\section*{Trap depth profile from breakdown statistics}

\paragraph{Model.}
An oxide of thickness $d$ and area $A$ is divided into cubic cells of side $a=d/n$, forming $N=A/a^2$ columns and $n\ge2$ layers, numbered from the anode. Cells are occupied independently, by at most one trap, with probability $pg_i\le1$ in layer $i$. The weights $g_i>0$ have mean one and stay constant during stress, so the depth-integrated trap density is $D=np/a^2$. The first full column causes breakdown.

A column is full with probability $\lambda=p^nG$, where $G=\prod_i g_i$. The failure probability is $F=1-(1-\lambda)^N$. For $\lambda\ll1$ this becomes $F=1-\exp(-Np^nG)$, or
\begin{equation}\label{eq:W}
W\equiv\ln[-\ln(1-F)]=\ln N+n\ln p+\ln G .
\end{equation}
Let $p\propto t^\alpha$ with stress time $t$ and $\alpha>0$. The Weibull slope $\mathrm dW/\mathrm d\ln t=n\alpha$ is independent of the profile. The arithmetic--geometric mean inequality gives $G\le1$, with equality for $g_i\equiv1$. At equal $D(t)$ the uniform profile therefore breaks down earliest; any other multiplies the time to a given $F$ by $G^{-1/(n\alpha)}$.

\paragraph{Problem.}
These data are made for the exercise. Two batches of $M=1000$ tunnel-oxide capacitors each, with $d=5.0$ nm and $A=0.01$ mm$^2$, undergo the same stress for different times.
\begin{center}
\begin{tabular}{cccc}
batch $j$ & $t_j$ (s) & failures $MF_j$ & $D_j$ (cm$^{-2}$)\\ \hline
1 & 200 & 43 & $3.95 \times 10^{12}$\\
2 & 1000 & 893 & $8.80 \times 10^{12}$
\end{tabular}
\end{center}
Each $D_j$ has an independent relative standard error $\epsilon=2\,\%$; take $d$, $A$ and $t_j$ as error-free. Assume a trap density proportional to $e^{-x/\ell}$ at distance $x$ from the anode. Find $n$, $G$ and $\ell$, with first-order errors.

\paragraph{Layer number.}
Subtracting \eqref{eq:W} for the two batches gives the estimate
\begin{equation}
\hat n=\frac{W_2-W_1}{L},\qquad L=\ln\frac{D_2}{D_1}.
\end{equation}
The binomial variance $F(1-F)/M$ and the derivative $\mathrm dW/\mathrm dF=-1/[(1-F)\ln(1-F)]$ give $W_j-n\ln D_j$ the variance
\begin{equation}
v_j=\frac{F_j}{M(1-F_j)\ln^2(1-F_j)}+n^2\epsilon^2 .
\end{equation}
Since $L\,\delta\hat n=\delta(W_2-W_1)-n\,\delta L$, the error is $\sigma_n=\sqrt{v_1+v_2}/L$. Evaluating $v_j$ at the nearest integer, $\hat n=4.90\pm0.26$. The other integers lie more than three standard errors away. Fix $n=5$ from here on; then $a=1.00$ nm and $N=1.0 \times 10^{10}$.

\paragraph{Profile factor.}
With $p_j=D_ja^2/n$, each batch estimates $\ln G$ as $y_j=W_j-\ln N-n\ln p_j$, with variance $v_j$: $y_1=-1.95$, $y_2=-2.02$. Inverse-variance weighting gives
\begin{equation}
\ln G=\sigma^2\sum_j\frac{y_j}{v_j}=-2.00,\qquad
\sigma=\Bigl(\sum_j\frac1{v_j}\Bigr)^{-1/2}=0.09.
\end{equation}

\paragraph{Decay length.}
Put $s=a/\ell$. Normalising the geometric series,
\begin{equation}
g_i=\frac{n\sinh(s/2)}{\sinh(ns/2)}\,e^{-s[i-(n+1)/2]} .
\end{equation}
The exponents cancel in the product, so
\begin{equation}
\ln G=h(s)\equiv n\ln\frac{n\sinh(s/2)}{\sinh(ns/2)},\qquad
h'(s)=\frac n2\Bigl[\coth\frac s2-n\coth\frac{ns}2\Bigr].
\end{equation}
Because $u\coth u$ increases for $u>0$, $h$ falls monotonically from $0$ to $-\infty$. The positive root is thus unique: $s=0.660$, where $h'=-5.61$. From $\delta\ln G=h'\,\delta s$ and $\delta\ell/\ell=-\delta s/s$,
\begin{equation}
\sigma_\ell=\frac{\ell\,\sigma}{s|h'|},\qquad
\ell=(1.51\pm0.04)\ \mathrm{nm}.
\end{equation}
The premises hold: the largest occupancy is $p_2g_1=0.044$, and $\lambda\le2.3 \times 10^{-10}$.

\paragraph{Consequences.}
With $\alpha=L/\ln(t_2/t_1)=0.50$, the Weibull slope is 2.5, and this model oxide lasts 2.2 times as long as a uniform one with the same $D(t)$.

Rescaling both densities by a calibration factor $1+c$ leaves $\hat n$ unchanged but shifts $\ln G$ by $-n\ln(1+c)$. For $c=10\,\%$, $\ell$ becomes 1.35 nm, a shift exceeding $3\sigma_\ell$.

The profile factor $\ln G=h(a/\ell)$, plotted against $\ell$ at fixed $n=5$ and $a=1.00$ nm, rises monotonically, so each horizontal level crosses it only once. The estimate $\ln G=-2.00$ from the given densities meets the curve at the vertical line, $\ell=1.51$ nm. Rescaling by $c=10\,\%$ lowers the level to $-2.48$ and moves the crossing left to 1.35 nm.

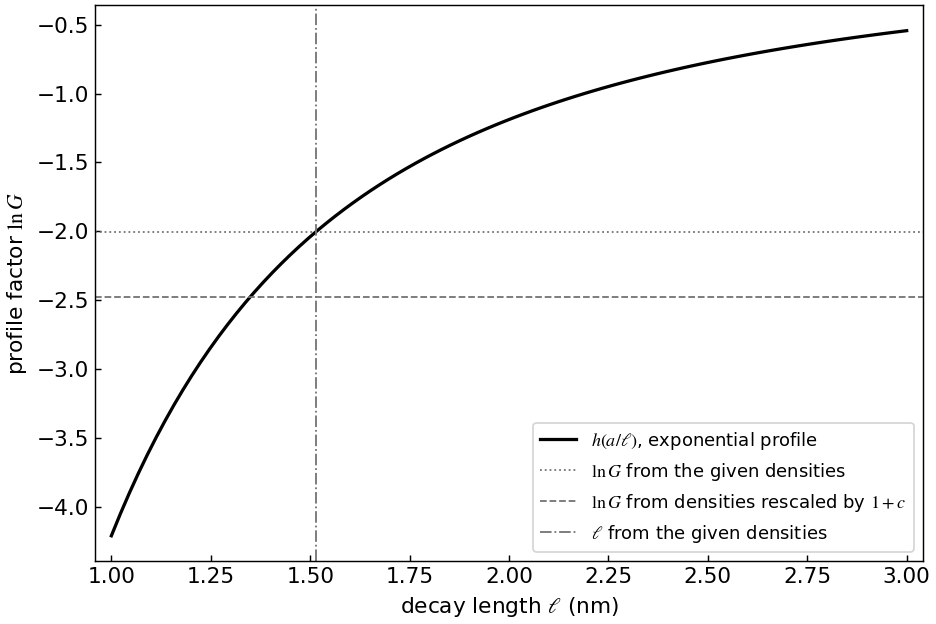

Finally, $G$ is invariant under permutation of the layers. The mirrored profile fits equally well, as does any other with the same $G$ in \eqref{eq:W}. The data thus determine $G$, and $\ell$ follows for the assumed exponential form; that form and the excess near the anode remain premises.